# Radiative electron capture: line position, width and the $\sin^2\theta$ law

In radiative electron capture (REC) a target electron passes into a bound state of a fast ion, and one photon carries off the energy difference. A model with one orbital on each centre gives the position, the shape and the angular distribution of the line in closed form.

## 1. Conventions and premises

Formulas use $\hbar=c=1$. The electron mass is $m$, the fine-structure constant $\alpha$. The target rests in the laboratory. The ion, of nuclear charge $Z$, moves along $+z$ with velocity $\beta$, and $\gamma=(1-\beta^2)^{-1/2}$. Primes mark the ion's rest frame, the projectile frame.

The laboratory photon angle $\theta$ is measured from $+z$, the beam direction. The projectile-frame angle $\theta'$ is measured from $-z$, the direction in which the target electrons travel in that frame.

Premises:

1. **Heavy centres, one photon.** Ion and target keep their velocities. The coupling to the radiation field is taken in first order.
2. **Impulse approximation.** The target supplies a binding energy $I>0$ and a normalised momentum density $n(\mathbf q)$. Each momentum component has laboratory energy $m-I$ and is captured independently, with weight $n(\mathbf q)\,d^3q$.
3. **Frozen amplitude.** $\mathbf q$ and $I$ are kept in the energy balance. The capture probability of a component and its angular distribution are evaluated at $\mathbf q=0$, $I=0$.
4. **Spinless plane wave.** The incoming electron is not distorted by the ion. It couples through $\mathbf A\cdot\hat{\mathbf p}$ in the Coulomb gauge of the projectile frame. The photon factor $e^{-i\mathbf k'\cdot\mathbf r}$ (retardation) is kept in full.

## 2. The two orbitals

The ion carries one orbital, of assumed exponential shape, with total energy $E_0$ and binding energy $E_B$:

$$\phi(r)=\sqrt{\kappa^3/\pi}\;e^{-\kappa r},\qquad E_0=\sqrt{m^2-\kappa^2},\qquad E_B=m-E_0 .$$

The link between $E_0$ and $\kappa$ is the free dispersion relation at imaginary momentum $i\kappa$. The choice $\kappa=Z\alpha m$ makes $E_0$ the Dirac $1s$ energy for a point nucleus. The Fourier transform is

$$\tilde\phi(K)=\frac{4\pi}{K}\int_0^\infty r\,\phi(r)\sin Kr\,dr=\frac{8\sqrt\pi\,\kappa^{5/2}}{(K^2+\kappa^2)^2}. \tag{1}$$

The target carries one orbital of the same form, with decay constant $\lambda=\sqrt{2mI}$, as for a nonrelativistic hydrogen-like $1s$ state. Replace $\kappa$ by $\lambda$ in (1), square, and divide by $(2\pi)^3$:

$$n(q)=\frac{8\lambda^5}{\pi^2(q^2+\lambda^2)^4}.$$

## 3. Line position

A component of the target orbital has the phase $\mathbf q\cdot\mathbf r-(m-I)t$. Insert $t=\gamma(t'+\beta z')$ and $z=\gamma(z'+\beta t')$, and read off energy and momentum in the projectile frame:

$$E'=\gamma(m-I-\beta q_z),\qquad p_z'=\gamma\,[q_z-\beta(m-I)],\qquad \mathbf p'_\perp=\mathbf q_\perp .$$

The ion's field is static in this frame, so the photon energy is $\omega'=E'-E_0$:

$$\omega'=\omega_0'-\gamma\beta q_z,\qquad \omega_0'=E_B+(\gamma-1)m-\gamma I . \tag{2}$$

The three terms of $\omega_0'$ are the binding energy gained, the kinetic energy of an electron at rest in the laboratory, and the boosted binding energy lost. An electron moving along with the ion ($q_z>0$) gives a softer photon. The transverse momentum drops out.

## 4. Line shape and width

By premises 2 and 3 the normalised spectrum is

$$P(\omega')=\int d^3q\;n(\mathbf q)\,\delta(\omega'-\omega_0'+\gamma\beta q_z)=\frac1{\gamma\beta}\,J\!\left(\frac{\omega_0'-\omega'}{\gamma\beta}\right), \tag{3}$$

where $J(q_z)=\int n\,d^2q_\perp$ is the Compton profile of the target. The line is this profile, reflected and stretched by $\gamma\beta$.

For the model, put $u=q_\perp^2$:

$$J(q_z)=\frac{8\lambda^5}{\pi}\int_0^\infty\frac{du}{(u+q_z^2+\lambda^2)^4}=\frac{8\lambda^5}{3\pi(q_z^2+\lambda^2)^3}.$$

$J$ falls to half its maximum at $q_z^2=(2^{1/3}-1)\lambda^2$, and $\langle q_z^2\rangle=\lambda^2/3$. The full width at half maximum $\Gamma'$ and the standard deviation $\Delta'$ of the line are therefore

$$\Gamma'=2\sqrt{2^{1/3}-1}\;\gamma\beta\lambda,\qquad \Delta'=\frac{\gamma\beta\lambda}{\sqrt3}. \tag{4}$$

Neither contains $Z$. The ion's charge moves the line; the target and the speed set its width.

Equation (3) is normalised on the whole real axis. The unphysical part $\omega'<0$ comes from $q_z>Q=\omega_0'/(\gamma\beta)$. Since $J<8\lambda^5/(3\pi q_z^6)$, its weight is below $(8/15\pi)(\lambda/Q)^5$.

## 5. Angular distribution in the projectile frame

At $\mathbf q=0$, $I=0$ the electron has energy $E=\gamma m$ and momentum $p=\beta E$ along $-z$. The photon has energy

$$k=E-E_0=E_B+(\gamma-1)m .$$

For photon polarisation $\boldsymbol\epsilon$ the amplitude is

$$M\propto\int d^3r\;\phi(r)\,e^{-i\mathbf k'\cdot\mathbf r}\,\boldsymbol\epsilon^*\!\cdot(-i\nabla)\,e^{i\mathbf p'\cdot\mathbf r}=(\boldsymbol\epsilon^*\!\cdot\mathbf p')\,\tilde\phi(K),\qquad K=|\mathbf p'-\mathbf k'| .$$

The sum over the two transverse polarisations gives $\sum|\boldsymbol\epsilon^*\!\cdot\mathbf p'|^2=p^2\sin^2\theta'$.

For the denominator of (1), use $\kappa^2=m^2-(E-k)^2$ and $p^2+m^2=E^2$:

$$K^2+\kappa^2=p^2+k^2-2pk\cos\theta'+m^2-(E-k)^2=2Ek\,(1-\beta\cos\theta'). \tag{5}$$

No expansion in $\beta$ or $Z\alpha$ enters this step, and $\kappa$ has left the angular factor.

The density of photon states is isotropic, so by the golden rule the pattern is proportional to $\sum|M|^2$. With $\int_{-1}^{1}(1-x^2)(1-\beta x)^{-4}dx=\tfrac43\gamma^4$, the probability per solid angle is

$$W'(\theta')=\frac{3}{8\pi\gamma^4}\,\frac{\sin^2\theta'}{(1-\beta\cos\theta')^4}. \tag{6}$$

Its derivative with respect to $x=\cos\theta'$ vanishes where $\beta x^2+x-2\beta=0$. The maximum lies at

$$\cos\theta'_{\max}=\frac{\sqrt{1+8\beta^2}-1}{2\beta}>0 .$$

Retardation tilts the emission towards the electron's direction of motion, against the beam.

## 6. Transformation to the laboratory

Write $D=1-\beta\cos\theta$. The boost of the photon four-momentum, with $\theta'$ counted from $-z$, gives

$$\omega=\frac{\omega'}{\gamma D},\qquad \cos\theta'=\frac{\beta-\cos\theta}{D}. \tag{7}$$

The second relation yields

$$\sin^2\theta'=\frac{\sin^2\theta}{\gamma^2D^2},\qquad 1-\beta\cos\theta'=\frac1{\gamma^2D},\qquad \frac{d\Omega'}{d\Omega}=\frac1{\gamma^2D^2}. \tag{8}$$

Both frames count the same photons, so $W\,d\Omega=W'\,d\Omega'$:

$$W(\theta)=\frac{3}{8\pi\gamma^4}\cdot\frac{\sin^2\theta}{\gamma^2D^2}\cdot\gamma^8D^4\cdot\frac1{\gamma^2D^2}=\frac{3}{8\pi}\sin^2\theta . \tag{9}$$

Retardation supplies $D^4$. Aberration of the sine and of the solid angle removes two powers each. In the model the cancellation holds for every $0<\beta<1$ and every $Z\alpha<1$.

The laboratory pattern is symmetric about $\theta=\pi/2$. The hemisphere $\theta'<\pi/2$ maps onto $\cos\theta<\beta$, so by (9) it holds the fraction

$$f=\tfrac12+\tfrac14(3\beta-\beta^3)$$

of the photons.

At fixed $\theta$, (7) rescales the whole line. Its centre is $\omega_0=\omega_0'/(\gamma D)$ and its width $\Gamma=\Gamma'/(\gamma D)$. The relative width is the same at all angles.

## 7. Numbers: bare Au$^{79+}$ on a model of N$_2$

Take $Z$ = 79 and a kinetic energy of 300 MeV per atomic mass unit. Then $\gamma$ = 1.322 and $\beta$ = 0.6541. The remaining scales are:

- $\kappa$ = 294.6 keV/$c$ and $p$ = 441.9 keV/$c$;
- $E_B$ = 93.46 keV and $(\gamma-1)m$ = 164.57 keV;
- $k$ = 258.03 keV.

The one-orbital target stands in for N$_2$. Its binding energy is assumed, in turn 20 eV and 400 eV. Results that depend on $I$ belong to the model, not to the molecule.

| Quantity | $I$ = 20 eV | $I$ = 400 eV |
|---|---|---|
| $\lambda$ (keV/$c$) | 4.52 | 20.2 |
| $\gamma I$ (keV) | 0.0264 | 0.529 |
| $\omega_0'$ (keV) | 258.01 | 257.51 |
| $\Gamma'$ (keV) | 3.99 | 17.8 |
| $\Delta'$ (keV) | 2.26 | 10.1 |
| $\Gamma'/\omega_0'$ | 0.0155 | 0.0692 |

The width grows as $\sqrt I$ and the shift $\gamma I$ as $I$. In both columns the shift is less than a tenth of the width. For the broader line the bound on the weight at $\omega'<0$ is 2.5 × 10⁻⁷.

The laboratory line for $I$ = 20 eV:

| $\theta$ | $\cos\theta'$ | $\omega_0$ (keV) | $\Gamma$ (keV) | $W(\theta)/W(\pi/2)$ |
|---|---|---|---|---|
| $\pi/6$ | −0.489 | 450.2 | 6.96 | 1/4 |
| $\pi/2$ | 0.654 | 195.2 | 3.02 | 1 |
| $5\pi/6$ | 0.970 | 124.6 | 1.92 | 1/4 |

In the projectile frame the pattern peaks at $\cos\theta'_{\max}$ = 0.843, and $f$ = 0.921. In the laboratory each hemisphere receives half of the photons.

## 8. Emission along the axis

Equation (9) vanishes at $\theta=0$ and $\theta=\pi$. Now give both electron states spin 1/2 and add the Pauli term, so that the coupling is $\mathbf A\cdot\hat{\mathbf p}+\tfrac12\boldsymbol\sigma\cdot\mathbf B$. The amplitude becomes a $2\times2$ matrix in spin:

$$M\propto\tilde\phi(K)\left[\boldsymbol\epsilon^*\!\cdot\mathbf p'-\tfrac i2\,\boldsymbol\sigma\cdot(\mathbf k'\times\boldsymbol\epsilon^*)\right].$$

The first term is the one that gave (9). For $\theta=0$, take $\mathbf k'=k\hat{\mathbf z}$ and $\boldsymbol\epsilon_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$. The first term is zero, and $\hat{\mathbf z}\times\boldsymbol\epsilon_\pm^*=\pm i\boldsymbol\epsilon_\pm^*$. With spin quantised along $z$,

$$M_+\propto\frac{k}{\sqrt2}\,\tilde\phi(p+k)\,|{\downarrow}\rangle\langle{\uparrow}|,\qquad M_-\propto-\frac{k}{\sqrt2}\,\tilde\phi(p+k)\,|{\uparrow}\rangle\langle{\downarrow}| . \tag{10}$$

Both matrices have zero diagonal. In the model, every photon emitted at $\theta=0$ comes with a spin flip.

## 9. Comparison with the general statement

**Position.** Equation (2) used the Lorentz transformation and energy conservation, and no wave function. Under premises 1 and 2 it holds for any target level and any final level. With $\hbar$ and $c$ restored and $v=\beta c$,

$$\hbar\omega'=E_B+(\gamma-1)mc^2-\gamma I-\gamma v q_z .$$

**Shape.** Equation (3) holds under premises 1 to 3 for any $n(\mathbf q)$. Several target orbitals add their profiles, weighted by occupation and each placed at its own $\omega_0'$. For an isotropic density with finite $\langle q^2\rangle$ the centroid is $\omega_0'$ and the variance is $\gamma^2\beta^2\langle q^2\rangle/3$. The numerical factors in (4) belong to the exponential orbital.

Premise 3 is what makes $\omega_0'$ the centroid. Let the capture probability vary across the line as $1+b(\omega'-\omega_0')$. To first order in $b$ the centroid then moves by $b\Delta'^2$, which in the model equals $\tfrac23b\gamma^2\beta^2mI$. This displacement is linear in $I$, like the term $\gamma I$.

**The $\sin^2\theta$ law.** The step from (6) to (9) is kinematics and holds for any source with the pattern (6). The pattern itself depends on the orbital. For any spherical orbital of energy $E_0$, premises 1 to 4 and (8) give $W\propto\sin^2\theta\,|\tilde\phi(K)|^2/D^4$. By (5) and (8), $K^2+\kappa^2=2mk/(\gamma D)$, so

$$W(\theta)\propto\sin^2\theta\;\left|(K^2+\kappa^2)^2\,\tilde\phi(K)\right|^2 . \tag{11}$$

The law therefore holds if and only if $|\tilde\phi|\propto(K^2+\kappa^2)^{-2}$ over the accessible range $|p-k|\le K\le p+k$. Two changes of the model break this condition.

- Drop retardation. Then $\tilde\phi(K)$ becomes the constant $\tilde\phi(p)$, and $W\propto\sin^2\theta/D^4$.
- Keep retardation, but give the orbital the radial shape of the large Dirac $1s$ component, $r^{s-1}e^{-\kappa r}$, with $s=\sqrt{1-(Z\alpha)^2}$ = 0.817. The integral in (1) then gives

$$\tilde\phi(K)\propto\frac{\sin[(s+1)\arctan(K/\kappa)]}{K\,(K^2+\kappa^2)^{(s+1)/2}},$$

which returns to the form (1) as $s\to1$.

The ratio $W(\theta)/W(\pi/2)$ for the gold ion of Section 7, with a spinless plane wave in each case:

| Variant | $\theta=\pi/6$ | $\theta=5\pi/6$ |
|---|---|---|
| Exponential orbital, retarded | 1/4 | 1/4 |
| Dirac radial shape, retarded | 0.373 | 0.205 |
| No retardation | 7.08 | 0.0415 |

Both changes favour the forward angle, the loss of retardation more strongly.

The ratio $W(\theta)/W(\pi/2)$ is plotted on a logarithmic scale against the laboratory angle for the three variants, at $Z$ = 79 and 300 MeV per atomic mass unit, with the two angles of the table marked. Only the retarded exponential orbital gives the symmetric $\sin^2\theta$; the Dirac radial shape lifts the forward side and lowers the backward side moderately. Without retardation the factor $D^{-4}$ is left uncancelled, and the pattern peaks at $\theta/\pi$ = 0.18, at 7.1 times its value at $\pi/2$.

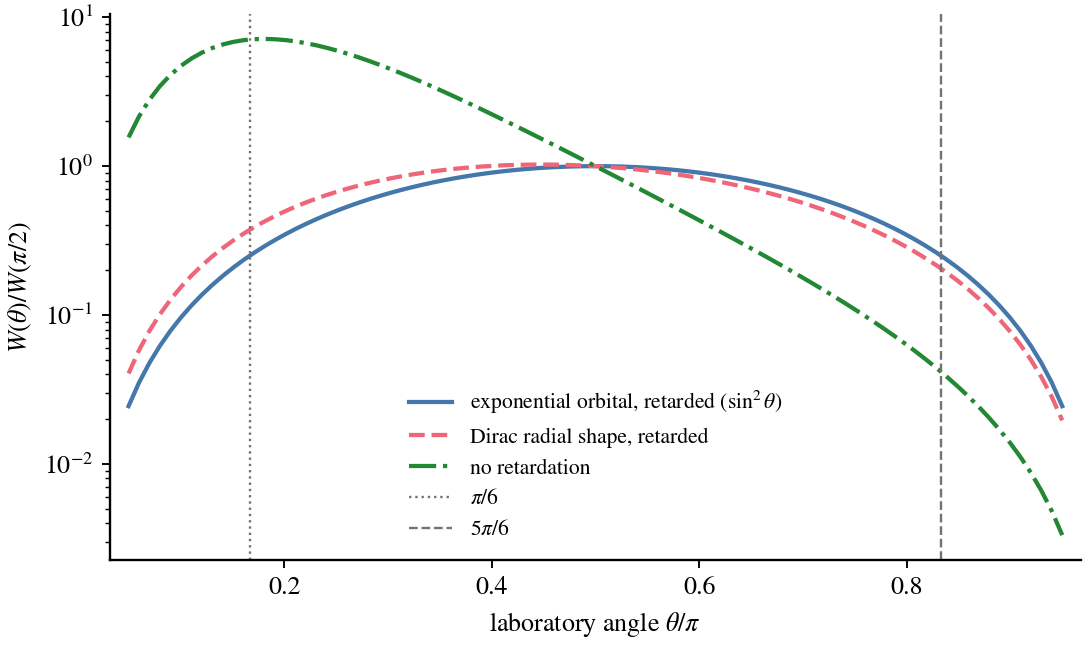

**Spin flip.** Let an electron with spin projection $m_s=\pm1/2$ arrive along the axis of a central potential. Its scattering state has $J_z=m_s$, whatever the distortion. A photon emitted along the axis carries $J_z=\pm1$, so the bound state has $m_j=m_s\mp1$. For a level with $j=1/2$, such as the K shell, this forces $m_j=-m_s$. The selection rule seen in (10) thus holds for Dirac wave functions as well. The symmetry argument does not fix the size of the flip amplitude; the size in (10) is the model's.

The rule needs $\mathbf q_\perp=0$. If $\mathbf q_\perp$ is kept in the factor $\boldsymbol\epsilon^*\!\cdot\mathbf p'$, the polarisation sum on the axis is $q_\perp^2$, and emission without spin flip is allowed there. In the model $\langle q_\perp^2\rangle=2\lambda^2/3$. Relative to $p^2$, the value of the same sum at $\theta'=\pi/2$ for $\mathbf q=0$, this is 7.0 × 10⁻⁵ for $I$ = 20 eV and 0.0014 for $I$ = 400 eV.